# Power prefactors for the internuclear coordinate

## 1. Premises and conventions

A wavefunction that treats both nuclei and electrons as quantum particles contains the internuclear distance as a variable. To describe a chemical bond, a basis function must then fix two things: where that distance is centred and how widely it spreads. A Gaussian multiplied by a power of the distance has one parameter for each.

We use atomic units, $\hbar=m_e=1$, with lengths in bohr and energies in hartree. An angular frequency $\omega$ is then also an energy.

Consider a diatomic molecule with two nuclei, labelled 0 and 1, and $n-1$ electrons, labelled $2,\dots,n$. The centre-of-mass motion is removed, and $\mathbf r_i$ denotes the position of particle $i$ relative to nucleus 0. The internuclear distance is $r=|\mathbf r_1|$. For H₂, $n=3$. Spin is left out, and integrals run over $d^3r_1\cdots d^3r_n$.

The basis functions are

$$
\phi_k=r^{2m_k}\,e^{-Q_k},\qquad Q_k=\sum_{i,j=1}^{n}(A_k)_{ij}\,\mathbf r_i\cdot\mathbf r_j . \tag{1}
$$

By convention the power is written $2m_k$, and the exponent carries no factor $1/2$. We make two assumptions.

- The $n\times n$ matrix $A_k$ is real, symmetric and positive definite, so $\phi_k$ can be normalised.
- The number $m_k$ is a non-negative integer, so the prefactor $(\mathbf r_1\cdot\mathbf r_1)^{m_k}$ is a polynomial in the Cartesian coordinates.

The off-diagonal elements of $A_k$ allow terms such as $|\mathbf r_2-\mathbf r_3|^2$ in $Q_k$. This direct dependence on interparticle distances is what "explicitly correlated" means. Since $\phi_k$ is built from scalar products, a rotation of all particles leaves it unchanged, and its total orbital angular momentum is zero.

## 2. Integrating out the electrons

To see what $\phi_k$ says about the bond, we integrate over the electron coordinates. Take any symmetric positive definite matrix $A$, with quadratic form $Q$ as in (1), and separate its first row and column:

$$
A=\begin{pmatrix}A_{11}&b^{T}\\ b&C\end{pmatrix}.
$$

The column $b$ couples the bond vector to the electrons. The block $C$ acts among the electrons and is itself positive definite.

Shift each electron coordinate to $\mathbf y_i=\mathbf r_i+(C^{-1}b)_i\,\mathbf r_1$, for $i\ge2$. This completes the square:

$$
Q=s\,r^2+\sum_{i,j\ge2}C_{ij}\,\mathbf y_i\cdot\mathbf y_j,\qquad s=A_{11}-b^{T}C^{-1}b . \tag{2}
$$

Expanding the sum returns the electron terms and cross terms of $Q$, plus an extra $b^TC^{-1}b\,r^2$, which the second term of $s$ cancels.

The shift has unit determinant, so $\det A=s\det C$. Cramer's rule gives $(A^{-1})_{11}=\det C/\det A$. Together these yield

$$
s=\frac{\det A}{\det C}=\frac{1}{(A^{-1})_{11}}>0 . \tag{3}
$$

An orthogonal transformation now diagonalises $C$. Each eigenvalue $\lambda_j$ contributes a Gaussian integral $\sqrt{\pi/\lambda_j}$ in each of the three Cartesian directions, and the product of the eigenvalues is $\det C$. Hence

$$
\int e^{-Q}\,d^3r_2\cdots d^3r_n=\left(\frac{\pi^{\,n-1}}{\det C}\right)^{3/2}e^{-s r^2}. \tag{4}
$$

For the density $\phi_k^2$ the matrix is $2A_k$, and the prefactor can be taken outside the electron integrals. The probability density of the bond vector is therefore proportional to $f(r)^2$, where

$$
f(r)=r^{2m}e^{-ar^2},\qquad m=m_k,\qquad a=a_k\equiv\frac{1}{(A_k^{-1})_{11}} . \tag{5}
$$

The exponent that governs the bond is thus $a_k$. By (2), it equals the diagonal element $(A_k)_{11}$ when $b=0$ and is smaller otherwise.

## 3. Position and width of the peak

For $m=0$, $f$ is largest at $r=0$, where the nuclei coincide. For any real $m>0$ it vanishes at $r=0$ and at infinity, so it has a maximum in between. Differentiating $\ln f=2m\ln r-ar^2$ gives

$$
(\ln f)'=\frac{2m}{r}-2ar,\qquad (\ln f)''=-\frac{2m}{r^2}-2a .
$$

The second derivative is negative everywhere, so there is a single maximum. Setting the first derivative to zero locates it:

$$
r_0=\sqrt{\frac ma},\qquad (\ln f)''\big|_{r_0}=-4a . \tag{6}
$$

The Gaussian supplies $-2a$ of this curvature, and the prefactor supplies the other $-2a$.

To find the shape around the peak, put $r=r_0(1+x)$ and use $ar_0^2=m$:

$$
\ln\frac{f(r)}{f(r_0)}=2m\ln(1+x)-m(2x+x^2)=-2mx^2+2m\,g(x),
$$

$$
g(x)=\ln(1+x)-x+\frac{x^2}{2}=\int_0^x\frac{t^2}{1+t}\,dt .
$$

The integral form follows because $g(0)=0$ and $g'(x)=x^2/(1+x)$. Since $mx^2=a(r-r_0)^2$, we obtain

$$
f(r)=f(r_0)\,e^{-2a(r-r_0)^2}\,e^{2mg(x)} . \tag{7}
$$

Near its peak, $f$ is a displaced Gaussian with exponent $2a$. The square of that Gaussian has the standard deviation

$$
\sigma=\frac1{\sqrt{8a}},\qquad\text{so that}\qquad \frac{\sigma}{r_0}=\frac1{\sqrt{8m}} .
$$

The exponent $a$ sets the absolute width, and the power $m$ sets the width relative to the bond length.

The last factor in (7) can be bounded. For $|x|<1$, the denominator in the integral for $g$ is at least $1-|x|$, so $|g|\le|x|^3/[3(1-|x|)]$. At a distance of $z$ standard deviations from the peak, $x=z/\sqrt{8m}$, and

$$
|2m\,g|\le\frac{|z|^3}{12\left(\sqrt{8m}-|z|\right)},\qquad |z|<\sqrt{8m}.
$$

At fixed $z$ this bound tends to zero as $m$ grows, and $f$ approaches the displaced Gaussian.

## 4. Matching a harmonic ground state

We choose $m$ and $a$ with a one-coordinate model. In it, two nuclei of reduced mass $\mu$ move without rotation in a harmonic potential of equilibrium distance $R$ and angular frequency $\omega$.

For a spherically symmetric wavefunction $\psi=u(r)/r$, the Laplacian is $\nabla^2\psi=u''/r$. The Schrödinger equation becomes

$$
-\frac{u''}{2\mu}+\frac12\mu\omega^2(r-R)^2\,u=E\,u,\qquad u(0)=0 . \tag{8}
$$

On the whole real line, without the condition at $r=0$, this is the harmonic oscillator. Its ground state, with vibrational quantum number $v=0$, is

$$
\chi(r)\propto e^{-\mu\omega(r-R)^2/2},\qquad E=\frac\omega2 .
$$

**Matching the amplitude.** Require the Gaussian in (7) to have the same exponent and centre as $\chi$. The exponents agree if $2a=\mu\omega/2$, and the centres agree if $m/a=R^2$. Thus

$$
\boxed{\,a=\frac{\mu\omega}{4},\qquad m=m_*\equiv\frac{\mu\omega R^2}{4}\,} \tag{9}
$$

In SI units both expressions are divided by $\hbar$. At a fixed force constant $K=\mu\omega^2$, the power is $m_*=R^2\sqrt{K\mu}/4$. Heavier nuclei, stiffer bonds and longer bonds therefore call for higher powers.

**Including the volume element.** If $f$ is the three-dimensional wavefunction, the function that enters (8) is

$$
u=rf=r^{2(m+1/2)}e^{-ar^2}.
$$

This has the form (5) with $m$ replaced by $m+1/2$, so Section 3 applies to it. Its peak lies at $\sqrt{(m+1/2)/a}$, and its logarithmic curvature there is again $-4a$. Matching $u$ to $\chi$ gives

$$
a=\frac{\mu\omega}{4},\qquad m=m_*-\frac12 . \tag{10}
$$

With rule (9), the peak of $u$ lies at $R\sqrt{1+1/(2m_*)}$. Because $\sqrt{1+\epsilon}\le1+\epsilon/2$, it is displaced from $R$ by at most $R/(4m_*)$, which equals $\sigma/\sqrt{2m_*}$. Measured in widths, the difference between the two rules vanishes for large $m_*$.

**Making the power an integer.** Take the integer $m$ nearest to $m_*-1/2$, and keep the peak of $u$ at $R$ by setting

$$
a=\frac{m+1/2}{R^2}. \tag{11}
$$

Rounding changes $m$ by at most $1/2$. This $a$ therefore differs from $\mu\omega/4$ by a fraction of at most $1/(2m_*)$.

## 5. Overlap integrals

An expansion in the functions (1) requires their overlaps $S_{kl}=\int\phi_k\phi_l\,d^3r_1\cdots d^3r_n$. In the product $\phi_k\phi_l$ the powers add and the matrices add, so define

$$
M=m_k+m_l,\qquad A=A_k+A_l .
$$

The sum $A$ is positive definite, and $s$ and $C$ now refer to it. Equation (4) removes the electrons, and the directions of $\mathbf r_1$ give a factor $4\pi$:

$$
S_{kl}=\left(\frac{\pi^{\,n-1}}{\det C}\right)^{3/2}4\pi\int_0^\infty r^{2M+2}e^{-sr^2}\,dr .
$$

The substitution $t=sr^2$ turns a radial integral of this type into the definition of the gamma function:

$$
\int_0^\infty r^{p}e^{-sr^2}\,dr=\frac{\Gamma\!\left(\frac{p+1}{2}\right)}{2\,s^{(p+1)/2}},\qquad p>-1 . \tag{12}
$$

With $p=2M+2$ we find

$$
S_{kl}=\left(\frac{\pi^{\,n-1}}{\det C}\right)^{3/2}\frac{2\pi\,\Gamma(M+3/2)}{s^{3/2}\,s^{M}} .
$$

Since $\Gamma(3/2)=\sqrt\pi/2$, we may write $2\pi=\pi^{3/2}/\Gamma(3/2)$. By (3), $s\det C=\det A$ and $1/s=(A^{-1})_{11}$. The result is

$$
\boxed{\,S_{kl}=S^{(0)}_{kl}\,F_{kl},\qquad S^{(0)}_{kl}=\left(\frac{\pi^n}{\det A}\right)^{3/2},\qquad F_{kl}=\frac{\Gamma(M+3/2)}{\Gamma(3/2)}\left[(A^{-1})_{11}\right]^{M}} \tag{13}
$$

Here $S^{(0)}_{kl}$ is the overlap of the two Gaussians without prefactors. The prefactors multiply it by $F_{kl}$, which depends on the sum of the powers and on one element of the inverse matrix. This result rests on the premises of Section 1 and does not use the harmonic model. Three consequences follow.

**Normalisation.** For $k=l$, the matrix is $2A_k$ and $(A^{-1})_{11}=1/(2a_k)$. The normalised overlap $\hat S_{kl}=S_{kl}/\sqrt{S_{kk}S_{ll}}$ is then

$$
\hat S_{kl}=\left(\frac{2^n\sqrt{\det A_k\det A_l}}{\det A}\right)^{3/2}\frac{\Gamma(M+3/2)}{\sqrt{\Gamma(2m_k+3/2)\,\Gamma(2m_l+3/2)}}\,\frac{(2a_k)^{m_k}(2a_l)^{m_l}}{s^{M}} . \tag{14}
$$

**The matrices must be added before inverting.** By (2), $sr^2$ is the minimum of $Q$ over the electron positions. The minimum of a sum is at least the sum of the minima, so $s\ge a_k+a_l$. Equality holds when both forms have their minimum at the same electron positions.

**Identical particles.** Exchanging two electrons leaves $\mathbf r_1$ unchanged. Exchanging the nuclei sends $\mathbf r_1\to-\mathbf r_1$ and $\mathbf r_i\to\mathbf r_i-\mathbf r_1$ for $i\ge2$. Each operation is an invertible linear map $P$ that preserves $r$, so it keeps the prefactor and replaces $A_k$ by $P^TA_kP$. Equation (13) therefore applies to every term of a symmetrised function.

## 6. Moments and energy

The quality of a match can be judged by its energy. The radial probability density is proportional to $u^2=r^{4m+2}e^{-2ar^2}$, so a ratio of two integrals (12) gives

$$
\langle r^\nu\rangle=\frac{\Gamma\!\left(2m+\frac{3+\nu}{2}\right)}{\Gamma\!\left(2m+\frac32\right)(2a)^{\nu/2}},\qquad \nu>-(4m+3).
$$

With $\Gamma(t+1)=t\,\Gamma(t)$, the three moments we need are

$$
\langle r\rangle=\frac{\Gamma(2m+2)}{\Gamma(2m+3/2)\sqrt{2a}},\qquad \langle r^2\rangle=\frac{4m+3}{4a},\qquad \langle r^{-2}\rangle=\frac{4a}{4m+1} . \tag{15}
$$

Define the spread by $\Delta r^2=\langle r^2\rangle-\langle r\rangle^2$. The ratio $\Delta r/\langle r\rangle$ is independent of $a$. For $m=0$ it equals $\sqrt{3\pi/8-1}$, so no choice of exponent gives a single plain Gaussian a smaller relative spread.

Next we need the kinetic energy. Integration by parts turns it into $T=\int u'^2\,dr\big/\left(2\mu\int u^2\,dr\right)$, because $u$ vanishes at both ends. Inserting $u'=[(2m+1)/r-2ar]\,u$ and then (15) gives

$$
2\mu T=(2m+1)^2\langle r^{-2}\rangle-4a(2m+1)+4a^2\langle r^2\rangle
=a\,\frac{(4m+2)^2-(4m+1)^2}{4m+1}=a\,\frac{8m+3}{4m+1}.
$$

The potential energy follows from $\langle(r-R)^2\rangle=\Delta r^2+(\langle r\rangle-R)^2$. The energy expectation value in the model (8) is therefore

$$
E(m,a)=\frac{a}{2\mu}\,\frac{8m+3}{4m+1}+\frac12\mu\omega^2\left[\Delta r^2+(\langle r\rangle-R)^2\right]. \tag{16}
$$

Let $E_0$ be the lowest eigenvalue of (8). The variational theorem gives $E_0\le E(m,a)$. The ground state of (8), continued by zero to negative $r$, is in turn a trial function for the oscillator on the whole line. Hence

$$
\frac\omega2\le E_0\le E(m,a), \tag{17}
$$

and $E(m,a)-\omega/2$ is an upper bound on the energy error of the basis function.

## 7. Numerical illustration: a model of H₂ in its $v=0$ state

We model the process gas H₂ as two protons with an assumed equilibrium distance $R$ = 1.4 bohr (0.741 Å) and an assumed vibrational quantum $\omega$ = 0.02 hartree (0.544 eV). The reduced mass is half the proton mass, $\mu$ = 918.1 electron masses. All results below belong to this model.

Rule (9) gives $a$ = 4.590 bohr⁻² and $m_*$ = 8.997, and rule (10) gives $m$ = 8.497. The target width is $\sigma$ = 0.165 bohr, a fraction 0.118 of the bond length. A plain Gaussian has the relative spread 0.422, more than three times as large.

The table compares four single functions, evaluated with (15) and (16).

- Function I has no prefactor, and its exponent minimises (16).
- Function II follows rule (9), with $m_*$ rounded to the nearest integer and $a=m/R^2$.
- Functions III and IV use the two integers on either side of $m_*-1/2$, with $a$ from (11).

| Function | $m$ | $a$ (bohr⁻²) | $\langle r\rangle$ (bohr) | $\Delta r$ (bohr) | $E/(\omega/2)$ |
|---|---|---|---|---|---|
| I | 0 | 0.449 | 1.191 | 0.503 | 5.5140 |
| II | 9 | 4.592 | 1.448 | 0.164 | 1.0456 |
| III | 8 | 4.337 | 1.410 | 0.169 | 1.0069 |
| IV | 9 | 4.847 | 1.409 | 0.160 | 1.0071 |

The best plain Gaussian has more than five times the oscillator's zero-point energy. Function II lowers the excess over $\omega/2$ to 4.6 %, most of which comes from the displacement term $(\langle r\rangle-R)^2$ in (16). Functions III and IV include the volume element and both come within one percent. By (17), the energy error of function III is at most 1.9 meV.

How closely can a single function reproduce the distribution of the bond length? The figure compares the normalised radial densities $u^2$ of functions I, II and III with the harmonic density $\chi^2$ for $R$ = 1.4 bohr and $\omega$ = 0.02 hartree. The plain Gaussian is far too broad and peaks well inside $R$, function II has the right width but peaks 0.038 bohr too far out, and function III nearly coincides with $\chi^2$.

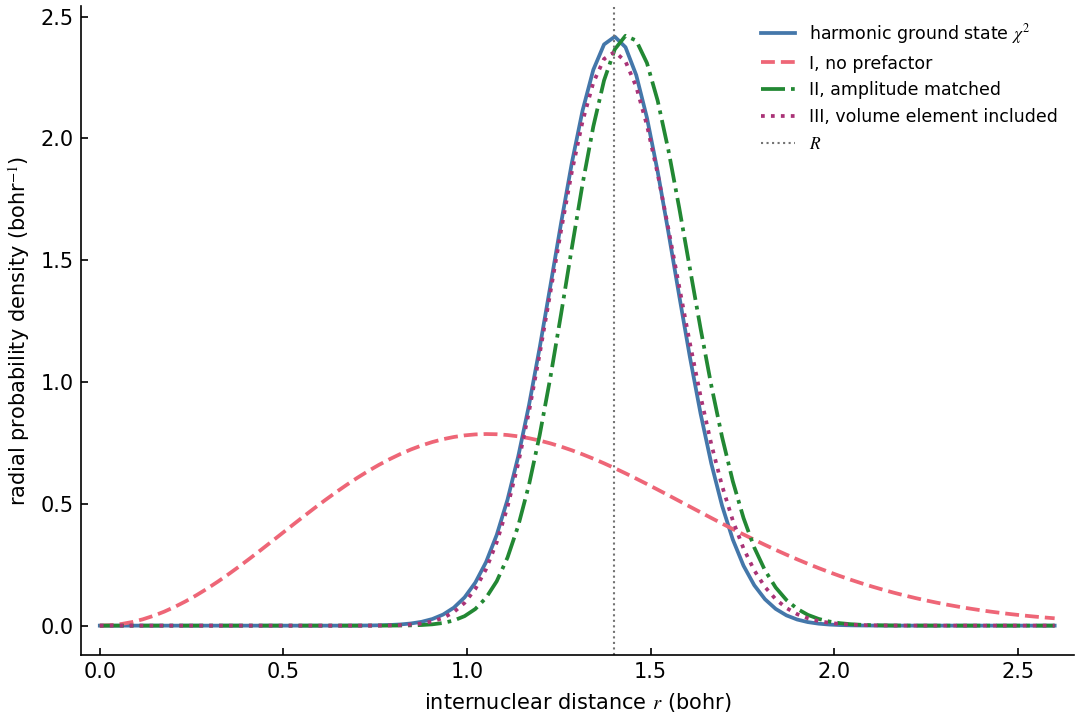

To turn III and IV into functions of all four particles, tie one electron to each nucleus and couple the two electrons:

$$
Q_k=c_k\,r^2+\beta_k\left(|\mathbf r_2|^2+|\mathbf r_3-\mathbf r_1|^2\right)+\gamma\,|\mathbf r_2-\mathbf r_3|^2,
$$

$$
A_k=\begin{pmatrix}c_k+\beta_k&0&-\beta_k\\0&\beta_k+\gamma&-\gamma\\-\beta_k&-\gamma&\beta_k+\gamma\end{pmatrix}.
$$

Here $\det C=\beta_k(\beta_k+2\gamma)$, and (2) gives

$$
a_k=c_k+\beta_k-\frac{\beta_k(\beta_k+\gamma)}{\beta_k+2\gamma}=c_k+\frac{\beta_k\gamma}{\beta_k+2\gamma}.
$$

Let $k$ denote function III and $l$ function IV. We assume $\beta_k$ = 0.5 bohr⁻², $\beta_l$ = 0.3 bohr⁻² and $\gamma$ = 0.1 bohr⁻². Reproducing the tabulated exponents then requires $c_k$ = 4.265 bohr⁻² and $c_l$ = 4.787 bohr⁻².

For this pair $M$ = 17. Inverting $A_k+A_l$ gives $s$ = 9.1856 bohr⁻², which exceeds $a_k+a_l$ = 9.1837 bohr⁻². In atomic units, (13) gives the plain Gaussian overlap $S^{(0)}_{kl}$ = 6.593 and the prefactor contribution $F_{kl}$ = 0.07167. Their product is $S_{kl}$ = 0.4725, and the normalised overlap (14) is $\hat S_{kl}$ = 0.929.